BLOCKING DISK ELECTRODE: DISPERSION OF THE OHMIC TERM
Solution key

Problem

A titanium nitride disk of radius r₀ = 0.1 mm lies flush in a flat insulating oxide surface. An electrolyte fills the half-space z > 0, and the counter electrode is at infinity. The electrolyte is modelled as purely resistive, with an assumed conductivity κ = 1 S/m. The interface is modelled as blocking, with an assumed capacitance per area C₀ = 0.2 F/m² that depends neither on position nor on frequency.

(a) Write the potential with two spheroidal modes and find the current. [6 marks]
(b) Impose the interface condition on the two modes and find the impedance in closed form. [7 marks]
(c) Give the equivalent circuit and evaluate it. [5 marks]
(d) Derive the low- and high-frequency ohmic terms without restricting the number of modes. [7 marks]
(e) Compare the two-mode model with the general result. [5 marks]

Conventions. Time dependence is exp(jωt). V is the complex amplitude of the electrode potential, and potentials are measured from the electrolyte at infinity. Current is positive from the electrode into the electrolyte, and Z = V/I. The ohmic term is Re Z. Φ₀ is the electrolyte potential just outside the interface. At the disk

i = −κ ∂Φ/∂z = jωC₀(V − Φ₀),

and on the insulator ∂Φ/∂z = 0. With lengths measured in r₀, the disk condition becomes

−∂Φ/∂(z/r₀) = jK(V − Φ₀), K = ωC₀r₀/κ.

Hence the dimensionless impedance ζ = 4κr₀Z depends on K alone.

Solution (a): two modes

Use oblate spheroidal coordinates ξ ≥ 0 and 0 ≤ η ≤ 1:

z = r₀ξη, r = r₀√[(1 + ξ²)(1 − η²)].

The disk is ξ = 0, where η = √(1 − r²/r₀²). The insulator is η = 0. Even Legendre polynomials in η have zero slope at η = 0, so they satisfy the insulator condition. The first two are P₀ = 1 and P₂ = (3η² − 1)/2.

For a mode P₂ₙ(η)M₂ₙ(ξ), Laplace's equation requires

d/dξ[(1 + ξ²) dM₂ₙ/dξ] = 2n(2n + 1)M₂ₙ.

The solutions that vanish at infinity and equal 1 on the disk are, for n = 0 and n = 1,

M₀ = (2/π) arccot ξ,
M₂ = (2/π)[(3ξ² + 1) arccot ξ − 3ξ].

For large ξ the bracket in M₂ tends to 4/(15ξ³), which confirms the decay. The slopes at the disk are

M₀′(0) = −2/π, M₂′(0) = −8/π.

The two-mode potential is

Φ = B₀M₀(ξ) + B₁P₂(η)M₂(ξ).

At the disk ∂/∂z = (1/(r₀η)) ∂/∂ξ, so

i = (κ/(r₀η)) [(2/π)B₀ + (8/π)B₁P₂(η)].

On the disk the area element 2πr dr becomes 2πr₀²η dη, with η running from 0 to 1. The integral of P₂ over this interval is zero, and therefore

I = 4κr₀B₀.

The second mode carries no net current. It redistributes current between the centre and the rim.

Solution (b): impedance

Write s = jK and u = V − B₀. Multiplying the disk condition by r₀η/κ gives

(2/π)B₀ + (8/π)B₁P₂ = sη(u − B₁P₂).

Two coefficients cannot satisfy this at every η. The model is defined by requiring equality of both sides after integration over η with the weights 1 and P₂. The integrals needed, all from 0 to 1, are

∫η dη = 1/2, ∫ηP₂ dη = 1/8, ∫ηP₂² dη = 1/8, ∫P₂² dη = 1/5.

The two conditions are

(2/π)B₀ = s(u/2 − B₁/8),
(8/(5π))B₁ = s(u/8 − B₁/8).

With q = 64/(5π), the second gives

B₁ = su/(q + s).

Inserting this in the first gives

B₀ = (πsu/16)(4q + 3s)/(q + s).

Since ζ = V/B₀ = 1 + u/B₀,

ζ = 1 + 16(q + s)/[πs(4q + 3s)].

Partial fractions turn this into

ζ = 1 + 4/(πjK) + (5/64)/(1 + jK/Kₕ), Kₕ = 4q/3 = 256/(15π).

The real part is

4κr₀ Re Z = 1 + (5/64)/[1 + (K/Kₕ)²].

It falls steadily from 69/64 at K → 0 to 1 at K → ∞.

Why two modes are needed: with B₁ = 0 and the first condition alone, ζ = 1 + 4/(πjK). Its real part is the same at every frequency. In this sequence of modes, two is therefore the smallest number that shows the dispersion.

Solution (c): circuit and numbers

Dividing ζ by 4κr₀ gives three elements in series:

1. a resistance R∞ = 1/(4κr₀);
2. the full disk capacitance C_d = πr₀²C₀;
3. a resistance R₁ = (5/64)R∞ in parallel with a capacitance C₁ = 3C_d.

The value of C₁ follows from ωR₁C₁ = K/Kₕ.

For the assumed κ and C₀:

R∞ = 2500.0 Ω
R₁ = 195.3 Ω
C_d = 6.28 × 10⁻⁹ F
C₁ = 1.88 × 10⁻⁸ F

The frequency at which K = 1 is

f₁ = κ/(2πC₀r₀) = 7960 Hz.

Half of the model's resistance step has occurred at K = Kₕ = 5.43, which corresponds to

fₕ = Kₕf₁ = 4.32 × 10⁴ Hz.

Ohmic term of the two-mode model:

K = 0.1: f = 796 Hz, Re Z = 2695.2 Ω
K = 1: f = 7960 Hz, Re Z = 2688.9 Ω
K = 5.43: f = 4.32 × 10⁴ Hz, Re Z = 2597.7 Ω
K = 100: f = 7.96 × 10⁵ Hz, Re Z = 2500.6 Ω

At K = 1 the fraction of the step already completed is 1/(1 + Kₕ²) = 0.0328. Thus f₁ sets the frequency scale, while the middle of the model's step lies at the higher frequency fₕ.

Solution (d): general limits

Averaging the disk condition over the area gives, for any K,

Z = 1/(jωC₀πr₀²) + ⟨Φ₀⟩/I,

where ⟨Φ₀⟩ is the area average of Φ₀. The first term is imaginary, so the ohmic term is the real part of ⟨Φ₀⟩/I.

Low frequency, K → 0. The potential drop in the electrolyte scales as ir₀/κ and the drop across the interface as i/(ωC₀). Their ratio is K. The interface drop therefore becomes uniform over the disk, and so does i.

A point source of current dI on the insulating plane produces the potential dI/(2πκd) at distance d. At a disk point a distance r from the centre, use polar coordinates about that point. The area element d dd dθ cancels the 1/d, leaving

Φ₀(r) = (i/(2πκ)) ∫ ℓ(θ) dθ, θ from 0 to 2π,

where ℓ is the distance to the rim:

ℓ(θ) = −r cos θ + √(r₀² − r² sin²θ).

The cosine integrates to zero. With m = r²/r₀²,

Φ₀ = (2ir₀/(πκ)) ∫ √(1 − m sin²θ) dθ, θ from 0 to π/2.

The area average is the integral over m from 0 to 1. Doing that integral first gives

(2/3)(1 − cos³θ)/sin²θ = (2/3)[cos θ + 1/(1 + cos θ)].

Its integral over θ from 0 to π/2 is (2/3)(1 + 1) = 4/3. Hence

⟨Φ₀⟩ = 8ir₀/(3πκ).

Division by I = πr₀²i yields

R(K → 0) = 8/(3π²κr₀).

High frequency, K → ∞. The interface impedance per area, 1/(jωC₀), tends to zero, so the disk condition becomes Φ₀ = V. The single mode Φ = VM₀(ξ) satisfies it at every point of the disk. Its current is I = 4κr₀V, and

R(K → ∞) = 1/(4κr₀),

which is Newman's primary resistance.

The ratio of the two limits is

R(K → 0)/R(K → ∞) = 32/(3π²) = 1.0808.

Solution (e): comparison

High-frequency ohmic term:
two modes: 2500.0 Ω
general: 2500.0 Ω

Low-frequency ohmic term:
two modes: 2695.3 Ω
general: 2701.9 Ω

Ratio of low to high:
two modes: 69/64 = 1.0781
general: 32/(3π²) = 1.0808

The high-frequency limits agree because the equipotential disk needs only the mode M₀. At low frequency the two-mode model contains a fraction 0.967 of the general step.

How does the two-mode ohmic term pass between its limits, and how close do these come to the general ones? The plot shows 4κr₀ Re Z of the two-mode model, which depends on K alone, with the two general limits as horizontal lines. The curve levels off slightly below the general limit at low K, is halfway down its step at Kₕ = 5.43, and approaches the general limit at high K.

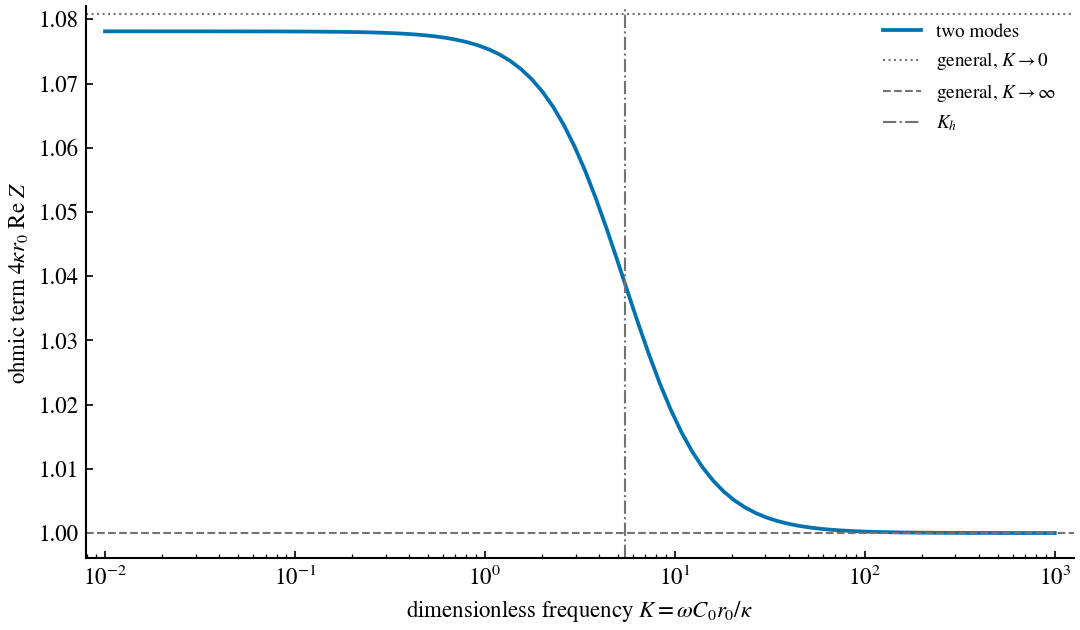

The sign of the remaining difference follows from expanding the uniform-current solution in all even modes. Let

aₙ = ∫ηP₂ₙ dη, η from 0 to 1, and mₙ = −M₂ₙ′(0), with M₂ₙ(0) = 1.

Setting i constant and projecting on P₂ₙ gives

Bₙ = (4n + 1)aₙ ir₀/(κmₙ).

Since ⟨Φ₀⟩ = 2ΣaₙBₙ,

4κr₀R(K → 0) = (8/π) Σ (4n + 1)aₙ²/mₙ, n = 0, 1, 2, …

Multiplying the radial equation by M₂ₙ and integrating from ξ = 0 to ∞ gives

mₙ = ∫[(1 + ξ²)(M₂ₙ′)² + 2n(2n + 1)M₂ₙ²] dξ > 0.

No term of the series is negative. The terms n = 0 and n = 1 are 1 and 5/64, whose sum is the two-mode result 69/64. The model therefore lies below the general value.

The capacitive part needs a separate reading. In the two-mode circuit, C_d and C₁ act in series at high frequency and give (3/4)C_d. With one mode the corresponding value is C_d. This factor depends on the number of modes and is not offered as a general limit.

Final answer. Under the stated premises the ohmic term passes from 8/(3π²κr₀) at K → 0 to 1/(4κr₀) at K → ∞. Two modes reproduce this fall in closed form, with the ratio 69/64 in place of 32/(3π²). Because Z depends on frequency through K alone apart from the factor 1/(4κr₀), doubling r₀ at fixed κ and C₀ halves every transition frequency and leaves the ratio of the ohmic limits unchanged.